\section*{Problem}

A uniform crystal of 4H-SiC contains $N_t$ vanadium centres and $N_d$ nitrogen donors per unit volume, with $N_t>N_d>0$. Vanadium compensates nitrogen through its acceptor level. Find the Fermi level $E_F$ and the electron density $n$ in thermal equilibrium, bound the error made by leaving free carriers and neutral donors out of the charge balance, and evaluate the result for one set of data.

The following premises and conventions hold throughout.
\begin{enumerate}
\item The crystal is in equilibrium at temperature $T$. Energies are electron energies, counted upward. $E_F$ is the electrochemical potential of the electrons, and $k$ is Boltzmann's constant.
\item A vanadium centre is either neutral, with $g_0$ states of energy $E_0$, or singly negative, with one more electron and $g_1$ states of energy $E_1$. The centres are independent of one another. The acceptor level and the degeneracy ratio are defined by
\begin{equation}
E_t=E_1-E_0,\qquad g=\frac{g_0}{g_1}.
\label{eq:defs}
\end{equation}
Thus $g$ is the degeneracy of the neutral state divided by that of the ionised state.
\item A nitrogen donor is either neutral or singly positive. Its level is $E_d$, and its neutral-to-ionised degeneracy ratio is $g_D$.
\item The conduction band has its edge at $E_c$ and consists of $M$ equivalent parabolic valleys with principal masses $m_1,m_2,m_3$. The valence band has its edge at $E_v$ and is parabolic with one isotropic mass $m_h$. Both bands have twofold spin degeneracy. $E_F$ lies in the gap, many $kT$ from either edge.
\item No other defect carries charge.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Ionised fraction of the vanadium centres [4 marks]}

A centre exchanges electrons and energy with the crystal, so the Gibbs distribution applies. A state with energy $E$ and $N$ electrons has the weight $\exp[-(E-NE_F)/kT]$. Let the neutral centre hold $N$ electrons. Summing over the degenerate states gives the total weights
\begin{equation}
w_0=g_0\,e^{-(E_0-NE_F)/kT},\qquad
w_1=g_1\,e^{-[E_1-(N+1)E_F]/kT}.
\end{equation}
In their ratio the terms with $N$ cancel:
\begin{equation}
\frac{N_t^-}{N_t^0}=\frac{w_1}{w_0}
=\frac{1}{g}\,e^{(E_F-E_t)/kT}.
\label{eq:ratio}
\end{equation}
Here $N_t^-$ and $N_t^0$ are the densities of ionised and neutral centres. They add up to $N_t$, and therefore
\begin{equation}
N_t^-=\frac{N_t}{1+g\,e^{(E_t-E_F)/kT}}.
\label{eq:occ}
\end{equation}
The factor $g$ multiplies the exponential because the neutral state is the one with fewer electrons. At $E_F=E_t$ the ionised fraction is $1/(1+g)$, which equals one half when $g=1$.

\subsection*{(b) Free-carrier densities [5 marks]}

Measure the kinetic energy $\varepsilon=E-E_c$ from the band edge. In one valley the surface of constant energy is an ellipsoid with semi-axes $\sqrt{2m_i\varepsilon}/\hbar$ in wave-vector space. With $m_d=(m_1m_2m_3)^{1/3}$ its volume is $(4\pi/3)(2m_d\varepsilon/\hbar^2)^{3/2}$. Each allowed wave vector occupies the volume $(2\pi)^3$ per unit crystal volume and carries two spin states. The number of states below $\varepsilon$ in one valley, per unit crystal volume, is thus
\begin{equation}
\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}
\left(\frac{2m_d\varepsilon}{\hbar^2}\right)^{3/2}
=\frac{1}{3\pi^2}\left(\frac{2m_d\varepsilon}{\hbar^2}\right)^{3/2}.
\end{equation}
Differentiation with respect to $\varepsilon$ and multiplication by $M$ give the density of states
\begin{equation}
D(\varepsilon)=\frac{M}{2\pi^2}
\left(\frac{2m_d}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.
\label{eq:dos}
\end{equation}

The occupation of a band state is the Fermi function $f=e^{-x}/(1+e^{-x})$ with $x=(E-E_F)/kT$. Since $1-e^{-x}<1/(1+e^{-x})<1$ for $x>0$,
\begin{equation}
e^{-x}(1-e^{-x})<f<e^{-x}.
\label{eq:boltz}
\end{equation}
In the band $e^{-x}\le e^{-(E_c-E_F)/kT}$. Replacing $f$ by $e^{-x}$ therefore overestimates $n$ by a fraction of the replaced value smaller than $e^{-(E_c-E_F)/kT}$. With this replacement and $u=\varepsilon/kT$,
\begin{equation}
n=\frac{M}{2\pi^2}\left(\frac{2m_dkT}{\hbar^2}\right)^{3/2}
e^{-(E_c-E_F)/kT}\int_0^\infty\sqrt{u}\,e^{-u}\,du .
\end{equation}
The integral is $\Gamma(3/2)=\sqrt{\pi}/2$. Collecting the factors gives
\begin{equation}
n=N_c\,e^{-(E_c-E_F)/kT},\qquad
N_c=2M\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:n}
\end{equation}
For holes the occupation is $1-f$, and energy is counted downward from $E_v$. The same integral with one valley and mass $m_h$ yields
\begin{equation}
p=N_v\,e^{-(E_F-E_v)/kT},\qquad
N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:p}
\end{equation}

\subsection*{(c) Charge balance and Fermi level [4 marks]}

In a uniform crystal the electrostatic potential is constant, so by Poisson's equation the charge density vanishes:
\begin{equation}
p+N_d^+=n+N_t^-.
\label{eq:neutral}
\end{equation}
Write $N_d^+=N_d-N_d^0$, where $N_d^0$ is the density of neutral donors. Then
\begin{equation}
N_t^-=N_d+(p-n-N_d^0).
\label{eq:full}
\end{equation}
Now take the bracket as small in magnitude compared with both $N_d$ and $N_t-N_d$. Part (e) turns this premise into a test. Dropping the bracket leaves
\begin{equation}
N_t^-=N_d,\qquad N_t^0=N_t-N_d .
\label{eq:comp}
\end{equation}
Every donor has passed its electron to a vanadium centre, and the remaining centres are neutral. Since $N_t>N_d$, both densities are positive. Inserting them into (\ref{eq:ratio}) gives
\begin{equation}
\frac{N_d}{N_t-N_d}=\frac{1}{g}\,e^{(E_F-E_t)/kT}.
\end{equation}
Multiplication by $g$ and a logarithm give the Fermi level:
\begin{equation}
\boxed{E_F=E_t+kT\ln\frac{g\,N_d}{N_t-N_d}}
\label{eq:EF}
\end{equation}
The Fermi level coincides with $E_t$ when $gN_d=N_t-N_d$, that is, at $N_d=N_t/(1+g)$. With fewer donors it lies below $E_t$, with more donors above.

\subsection*{(d) Electron density and its dependences [4 marks]}

From (\ref{eq:EF}),
\begin{equation}
E_c-E_F=(E_c-E_t)-kT\ln\frac{g\,N_d}{N_t-N_d}.
\end{equation}
Substitution into (\ref{eq:n}) turns the logarithm into a prefactor:
\begin{equation}
\boxed{n=g\,N_c\,\frac{N_d}{N_t-N_d}\,e^{-(E_c-E_t)/kT}}
\label{eq:nfinal}
\end{equation}

The law of mass action gives the same expression. Multiply (\ref{eq:n}) by the inverse of (\ref{eq:ratio}); the Fermi level cancels:
\begin{equation}
\frac{n\,N_t^0}{N_t^-}=g\,N_c\,e^{-(E_c-E_t)/kT}.
\label{eq:mass}
\end{equation}
This is the equilibrium condition for the release of an electron from an ionised centre into the conduction band. With (\ref{eq:comp}) it becomes (\ref{eq:nfinal}). The factor $g$ stands in the numerator because a larger number of neutral states favours release.

\emph{Dependence on doping.} At fixed $T$ and $N_t$, $\ln n$ contains $N_d$ through $\ln N_d-\ln(N_t-N_d)$. Hence
\begin{equation}
\frac{\partial\ln n}{\partial\ln N_d}
=1+\frac{N_d}{N_t-N_d}=\frac{N_t}{N_t-N_d}.
\label{eq:sens}
\end{equation}
This exponent exceeds 1 and grows as $N_d$ approaches $N_t$.

\emph{Dependence on temperature.} Let $E_c-E_t$, $g$, the masses and the defect densities be independent of $T$. Then $N_c\propto T^{3/2}$, and with $b=1/kT$
\begin{equation}
\frac{\partial\ln n}{\partial b}
=-(E_c-E_t)-\frac{3}{2}\,kT .
\label{eq:slope}
\end{equation}
A plot of $\ln(nT^{-3/2})$ against $1/kT$ is therefore a straight line of slope $-(E_c-E_t)$. The activation energy is the depth of the acceptor level, although the Fermi level itself moves linearly with $T$ relative to $E_t$.

\subsection*{(e) Bound on the neglected charge [6 marks]}

The Gibbs weights of part (a), applied to a donor, give $N_d^0/N_d^+=g_D\,e^{(E_F-E_d)/kT}$, so that
\begin{equation}
N_d^0=\frac{N_d}{1+g_D^{-1}\,e^{(E_d-E_F)/kT}}.
\label{eq:donor}
\end{equation}
Regard all densities as functions of a trial Fermi level $E$, with $n$ and $p$ from (\ref{eq:n}) and (\ref{eq:p}), and define
\begin{equation}
G(E)=p(E)-n(E)-N_d^0(E).
\end{equation}
As $E$ rises, $p$ falls while $n$ and $N_d^0$ rise, so $G$ decreases strictly. By (\ref{eq:occ}), $N_t^-(E)$ increases strictly. The difference $N_t^--N_d-G$ thus rises continuously from $-\infty$ to $+\infty$, and the full balance (\ref{eq:full}) has one root, called $E'$. Let $E_F$ denote the value (\ref{eq:EF}), for which $N_t^-(E_F)=N_d$, and let
\begin{equation}
R=|G(E_F)|=|p-n-N_d^0|_{E_F}.
\label{eq:R}
\end{equation}

\emph{Step 1: $|G(E')|\le R$.} Suppose $G(E_F)<0$. At $E_F$ the left side of (\ref{eq:full}) then exceeds the right side, so the root lies lower, $E'<E_F$. Because $G$ decreases, $G(E')>G(E_F)$. Because $N_t^-$ increases, $N_t^-(E')<N_d$, and (\ref{eq:full}) gives $G(E')<0$. Both inequalities together give $|G(E')|<R$. For $G(E_F)>0$ all inequalities reverse, with the same conclusion. For $G(E_F)=0$ the two roots coincide.

\emph{Step 2: shift of the Fermi level.} Put $r=G(E')$. At the full root $N_t^-=N_d+r$ and $N_t^0=N_t-N_d-r$. Inserting these in (\ref{eq:ratio}) and subtracting (\ref{eq:EF}) gives
\begin{equation}
\frac{E'-E_F}{kT}=\ln\left(1+\frac{r}{N_d}\right)
-\ln\left(1-\frac{r}{N_t-N_d}\right).
\label{eq:shift}
\end{equation}

\emph{Step 3: bound.} Let $R$ be at most half the smaller of $N_d$ and $N_t-N_d$. Both logarithms then have the form $\ln(1+s)$ with $|s|\le 1/2$. For $s\ge0$, $\ln(1+s)\le s$. For $s<0$, the inequality $\ln y\le y-1$ with $y=1/(1-|s|)$ gives $|\ln(1+s)|\le|s|/(1-|s|)\le2|s|$. In both cases $|\ln(1+s)|\le2|s|$, and hence
\begin{equation}
\frac{|E'-E_F|}{kT}\le\eta,\qquad
\eta=2R\left(\frac{1}{N_d}+\frac{1}{N_t-N_d}\right)
=\frac{2R\,N_t}{N_d(N_t-N_d)}.
\label{eq:eta}
\end{equation}
By (\ref{eq:n}) the electron density from the full balance differs from (\ref{eq:nfinal}) by a factor between $e^{-\eta}$ and $e^{\eta}$. The closed forms thus hold when $\eta\ll1$. This criterion can be evaluated from the closed forms themselves.

\subsection*{(f) Numerical illustration [7 marks]}

\emph{Data.} The temperature is 300~K, the vanadium density 10¹⁷~cm$^{-3}$ and the nitrogen density 2 × 10¹⁶~cm$^{-3}$. The band gap of 4H-SiC is 3.26~eV, a compiled value (Deguchi 2016) without a stated temperature, used here at the temperature of the problem. The remaining parameters are assumed:
\begin{itemize}
\item acceptor depth $E_c-E_t=$ 0.9~eV and donor depth $E_c-E_d=$ 0.08~eV;
\item vanadium degeneracies $g_0=$ 2 (a spin doublet) and $g_1=$ 3 (a spin triplet), both without orbital degeneracy, and donor ratio $g_D=$ 2;
\item $M=$ 3 valleys with $m_d/m_e=$ 0.4, and a hole mass $m_h/m_e=$ 1, where $m_e$ is the free-electron mass.
\end{itemize}
The results below are those of this model.

\emph{Fermi level.} The thermal energy is $kT=$ 25.9~meV, the degeneracy ratio is $g=2/3$, and $N_d/(N_t-N_d)=$ 0.250. The argument of the logarithm in (\ref{eq:EF}) is 0.167, which is less than 1. The Fermi level therefore lies below the acceptor level, by 46.3~meV, and
\begin{equation}
E_c-E_F=\mbox{0.946~eV}.
\end{equation}

\emph{Electron density.} Equation (\ref{eq:n}) gives $N_c=$ 1.90 × 10¹⁹~cm$^{-3}$, and the Boltzmann factor $e^{-(E_c-E_t)/kT}$ is 7.60 × 10⁻¹⁶. Equation (\ref{eq:nfinal}) then yields
\begin{equation}
n=\mbox{2410~cm$^{-3}$}.
\end{equation}
By (\ref{eq:sens}), a small relative change of the nitrogen density changes $n$ by 1.25 times that relative change.

The plot below shows $n$ from (\ref{eq:nfinal}) against the nitrogen density, with the temperature fixed at 300~K, the vanadium density at 10¹⁷~cm$^{-3}$ and the other parameters as listed. The second curve is the limit $N_d\ll N_t$, in which $N_t-N_d$ is replaced by $N_t$ and $n$ is proportional to $N_d$. The two curves agree at low doping, but $n$ rises steeply above the proportional law as $N_d$ approaches $N_t$.

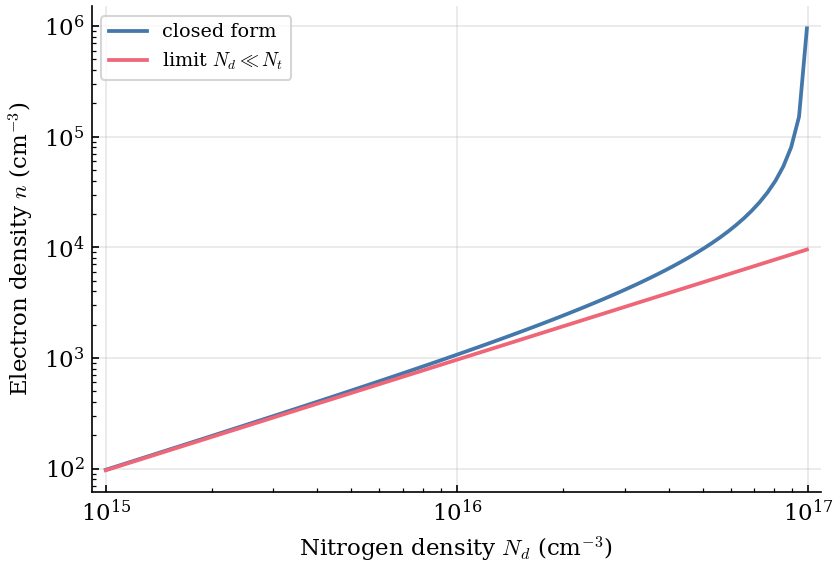

\emph{Check of the premises.} At this Fermi level (\ref{eq:p}) gives $p=$ 3.4 × 10⁻²⁰~cm$^{-3}$, and (\ref{eq:donor}) gives $N_d^0=$ 112~cm$^{-3}$. The neglected charge density, in units of the elementary charge, is $R=$ 2520~cm$^{-3}$. It is below half of both $N_d$ and $N_t-N_d$, as Step 3 requires. From (\ref{eq:eta}), $\eta=$ 3.2 × 10⁻¹³, so the full charge balance shifts $E_F$ by at most this fraction of $kT$. The fractional error of the Boltzmann replacement in $n$ is below $e^{-(E_c-E_F)/kT}=$ 1.3 × 10⁻¹⁶. Both conditions are met, and the model crystal has its Fermi level 0.946~eV below the conduction-band edge with 2410 free electrons per cm$^3$.